# Neutral intermixing at polar IV/III–V interfaces

In a linear-screening model without free carriers, an abrupt (001) junction between a group-IV crystal and a III–V compound carries a macroscopic field step of magnitude $e/(\varepsilon\varepsilon_0a^2)$, and its electrostatic potential grows without bound with the thickness of the compound. With a single mixed plane, the step vanishes when half of the sites of that plane are exchanged on (001), or one quarter on a (111) interface crossed by single bonds. Two mixed (001) planes with compound fractions 1/4 and 3/4 remove both the field step and the interface dipole. Two derivations follow, written for Ge and GaAs.

## Model and conventions

All atoms sit on the sites of one undistorted diamond lattice with cubic lattice constant $a$. The reference crystal is Ge. Relative to it, a Ga nucleus carries the charge increment $-e$ and an As nucleus $+e$, with $e>0$. The valence bands are filled, with four electrons per site on average, and there are no free carriers. Electronic and lattice screening is linear and is represented by one dielectric constant $\varepsilon$ wherever increments are present.

The $z$ axis points from Ge to GaAs, and the macroscopic field in Ge is zero. Charges and fields are averaged laterally. Mixing preserves the sublattices: a site holds either Ge or the atom that GaAs would place there. A macroscopic average in GaAs extends over one repeat period along $z$. The dipole is measured by $\Delta$, the averaged potential of the increments in GaAs minus that in Ge.

On (001) the planes are $d=a/4$ apart and the area per site is $a^2/2$. A full As plane has the charge density $\sigma_0=2e/a^2$, a full Ga plane $-\sigma_0$. Planes are numbered along $z$: odd planes belong to the As sublattice, even planes to the Ga sublattice. Planes 1 and 2 contain fractions $g_1$ of As and $g_2$ of Ga, the rest being Ge. Planes below 1 are pure Ge, and planes above 2 are pure As or Ga.

## First derivation: Gauss's law, plane by plane

### Field and neutrality on (001)

Let $E_n$ be the field between planes $n$ and $n+1$. Gauss's law adds $\sigma_n/(\varepsilon\varepsilon_0)$ at each plane, so that

$$E_1=\frac{\sigma_0}{\varepsilon\varepsilon_0}\,g_1,\qquad E_2=\frac{\sigma_0}{\varepsilon\varepsilon_0}(g_1-g_2),\qquad E_3=\frac{\sigma_0}{\varepsilon\varepsilon_0}(g_1-g_2+1).$$

From there on the values $E_2$ and $E_3$ alternate. Their mean is the macroscopic field

$$\bar E=\frac{\sigma_0}{\varepsilon\varepsilon_0}\left(g_1-g_2+\tfrac12\right).$$

The abrupt interface that starts with Ga has $g_1=0$, $g_2=1$, which gives

$$\bar E=-\frac{\sigma_0}{2\varepsilon\varepsilon_0}=-\frac{e}{\varepsilon\varepsilon_0a^2}.$$

Starting with As ($g_1=g_2=1$) reverses the sign. Over $N$ pairs of planes the potential changes by $N|\bar E|a/2$, which is unbounded as $N$ grows.

The field step vanishes if

$$g_2=g_1+\tfrac12 .$$

With a single mixed plane there are two solutions: half Ga and half Ge on plane 2 ($g_1=0$, $g_2=1/2$), or half As and half Ge on plane 1 ($g_1=1/2$, $g_2=1$).

### Dipole on (001)

Under the neutrality condition, $E_2=-\sigma_0/(2\varepsilon\varepsilon_0)$ and $E_3=+\sigma_0/(2\varepsilon\varepsilon_0)$. Set the potential to zero in Ge and at plane 1. At plane 2 it is $-g_1\sigma_0d/(\varepsilon\varepsilon_0)$, and at plane 3 it is $(\tfrac12-g_1)\sigma_0d/(\varepsilon\varepsilon_0)$. These two values then repeat, joined by straight lines, so the average lies midway between them:

$$\Delta=\frac{\sigma_0d}{\varepsilon\varepsilon_0}\left(\tfrac14-g_1\right)=\frac{e}{8\varepsilon\varepsilon_0a}\,(1-4g_1).$$

The dipole vanishes for $g_1=1/4$, and neutrality then fixes $g_2=3/4$.

| Profile | $g_1$ (As) | $g_2$ (Ga) | $\bar E$ in $e/(\varepsilon\varepsilon_0a^2)$ | $\Delta$ in $e/(8\varepsilon\varepsilon_0a)$ |
|---|---|---|---|---|
| abrupt, Ga first | 0 | 1 | −1 | unbounded |
| one mixed plane, Ga/Ge | 0 | 1/2 | 0 | +1 |
| one mixed plane, As/Ge | 1/2 | 1 | 0 | −1 |
| two mixed planes | 1/4 | 3/4 | 0 | 0 |

### Single-bond (111)

Along [111] the gaps between planes alternate between $h=\sqrt3a/12$, crossed by three bonds per site, and $3h$, crossed by one. The area per site is $\sqrt3a^2/4$, so a full plane has charge density of magnitude $\sigma_{111}=4e/(\sqrt3a^2)$. Let the interface lie in a wide gap, with Ga as the first compound plane, and let that plane contain a fraction $g$ of Ga. The field is $-g\,\sigma_{111}/(\varepsilon\varepsilon_0)$ in the narrow gap that follows and $(1-g)\,\sigma_{111}/(\varepsilon\varepsilon_0)$ in the next wide gap. Weighting by the widths gives

$$\bar E=\frac{\sigma_{111}}{\varepsilon\varepsilon_0}\,\frac{-g+3(1-g)}{4}=\frac{\sigma_{111}}{\varepsilon\varepsilon_0}\left(\tfrac34-g\right).$$

The abrupt interface, $g=1$, has $\bar E=-e/(\sqrt3\,\varepsilon\varepsilon_0a^2)$. Neutrality requires $g=3/4$, so Ge replaces one quarter of the Ga.

Alternatively, the first Ga plane stays full and a fraction $y$ of As enters the last Ge plane. The fields are then $y$ in wide gaps and $y-1$ in narrow ones, in units of $\sigma_{111}/(\varepsilon\varepsilon_0)$. Their weighted mean is $y-1/4$, and neutrality requires $y=1/4$. Interchanging Ga and As reverses all signs and leaves the exchanged fraction at one quarter.

## Second derivation: superposition of tetrahedral charge transfers

### The neutral unit

Start from pure Ge and transfer nuclear charge $e/4$ to a chosen site from each of its four neighbours. The centre gains $+e$ and each neighbour $-e/4$. The unit has zero total charge. Its dipole moment is also zero, because the four tetrahedral bond vectors sum to zero.

Place such a unit on every As site of a crystal. Each Ga site has four As neighbours and loses $4\times e/4=e$, so the superposition is GaAs. Units centred on Ga sites, with all signs reversed, build the same bulk.

Now fill one lattice plane with units. The resulting sheet has neither net charge nor dipole, so outside its extent the field is zero and the potential is the same on both sides. A half crystal made of such sheets therefore has a periodic, bounded potential in its interior and no macroscopic field.

### Fractions from bond counting

At the edge of the half crystal, a site with $b$ bonds to unit centres receives $b/4$ of the increment of a complete substitution. Its plane is thus mixed with compound fraction $b/4$.

- **(001):** an edge site has two bonds to the adjacent plane of centres, so the fraction is 1/2. As-centred units give the Ga/Ge plane, and Ga-centred units give the As/Ge plane.
- **(111), As centres:** an edge Ga site has three bonds to the first As plane, so the fraction is 3/4 Ga and 1/4 Ge.
- **(111), Ga centres:** an edge As site has one bond to the first Ga plane, so the last Ge plane contains 1/4 As.

Any other fraction on the same plane adds a net sheet charge and hence a field. In particular, completing the half-filled Ga plane on (001) adds $-e/2$ per site, or $-e/a^2$ per area. This restores the abrupt interface and its field $-e/(\varepsilon\varepsilon_0a^2)$.

### Removing the dipole

An (001) sheet of As-centred units has charge densities $-\sigma_0/2$, $+\sigma_0$, $-\sigma_0/2$ on three successive planes. Its potential is a triangle of base $2d$ and height $\sigma_0d/(2\varepsilon\varepsilon_0)$. There is one sheet per period $2d$, so the averaged potential in GaAs is

$$\Delta_{\mathrm{As}}=\frac{1}{2d}\cdot\frac{\sigma_0d^2}{2\varepsilon\varepsilon_0}=\frac{\sigma_0d}{4\varepsilon\varepsilon_0}=\frac{e}{8\varepsilon\varepsilon_0a}.$$

Ga-centred units give $\Delta_{\mathrm{Ga}}=-\Delta_{\mathrm{As}}$.

Superpose the As-centred construction, starting at plane 3, with weight $w$, and the Ga-centred one, starting at plane 2, with weight $1-w$. The bulk is GaAs for every $w$, and the edge planes have

$$g_1=\frac{1-w}{2},\qquad g_2=1-\frac w2,\qquad \Delta=(2w-1)\,\frac{e}{8\varepsilon\varepsilon_0a}.$$

Since $g_2-g_1=1/2$, each of these profiles is neutral. Conversely, a neutral two-plane profile is obtained with $w=1-2g_1$. The dipole vanishes at $w=1/2$, which gives $g_1=1/4$ and $g_2=3/4$.

## Thickness at which the drop equals the GaAs gap

Take the abrupt Ge/GaAs(001) interface that starts with Ga. The compiled values at 300 K are a static dielectric constant of 12.87 (Rakita 2019) and a band gap $E_g$ of 1.42 eV (Wing 2021) for GaAs. The lattice constant of the model is assumed to be 0.565 nm. The model field has the magnitude 4.40 V/nm. The averaged drop reaches $E_g/e$ over the distance

$$t=\frac{E_g}{e|\bar E|}=\frac{\varepsilon\varepsilon_0a^2E_g}{e^2},$$

which is 0.322 nm, or 2.28 plane spacings. Between equivalent planes, the drop is 1.24 V after one pair of planes and 2.49 V after two. The gap is thus exceeded within two pairs.

The potential rises along $z$, so electron energies fall. If the band edges follow the averaged potential rigidly, the conduction edge at distance $t$ is level with the valence edge at the starting point. Over a larger distance, moving an electron from that valence edge to the far conduction edge lowers its energy, and the premise of no free carriers fails.

For one mixed plane the field is absent, and the remaining step $|\Delta|$ is 0.311 V in the same model. It changes sign between the Ga/Ge and As/Ge planes. The profile with fractions 1/4 and 3/4 has no such step.

The laterally averaged potential of the increments, set to zero in Ge, is plotted across the first planes of the (001) interface for the four profiles, with $\varepsilon$ = 12.87 and $a$ = 0.565 nm. For the abrupt interface it climbs with every pair of planes, while for the three neutral profiles it only oscillates. The oscillation lies above the Ge level for the Ga/Ge plane, below it for the As/Ge plane, and is centred on it for two mixed planes.

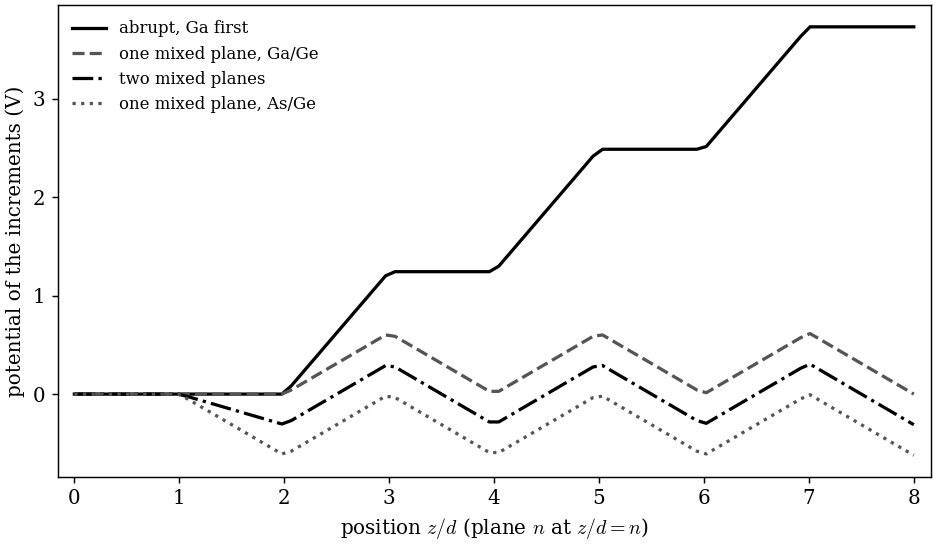

## What each route assumes

Both routes assume unit nuclear increments, filled bands without free carriers, zero field in Ge, preserved sublattices, lateral averaging and linear screening with a single $\varepsilon$. The neutral fractions do not depend on the value of $\varepsilon$, which scales the fields and the dipole.

The first route uses the sequence and spacing of the planes. It needs no bond counting and gives the field for arbitrary fractions. Its (111) result depends on the ratio $r$ of the wide to the narrow gap: the condition $-g+r(1-g)=0$ gives $g=r/(1+r)$, which is 3/4 for $r=3$.

The second route uses fourfold coordination and the vanishing sum of the bond vectors. It obtains the neutral fractions by counting bonds, without integrating a field, and needs the potential of one sheet for the dipole. For a general gap ratio on (111), a sheet of As-centred units has the dipole moment per area $\sigma_{111}h(3-r)/4$. The bond-counting fractions therefore require $r=3$, the value for the undistorted lattice.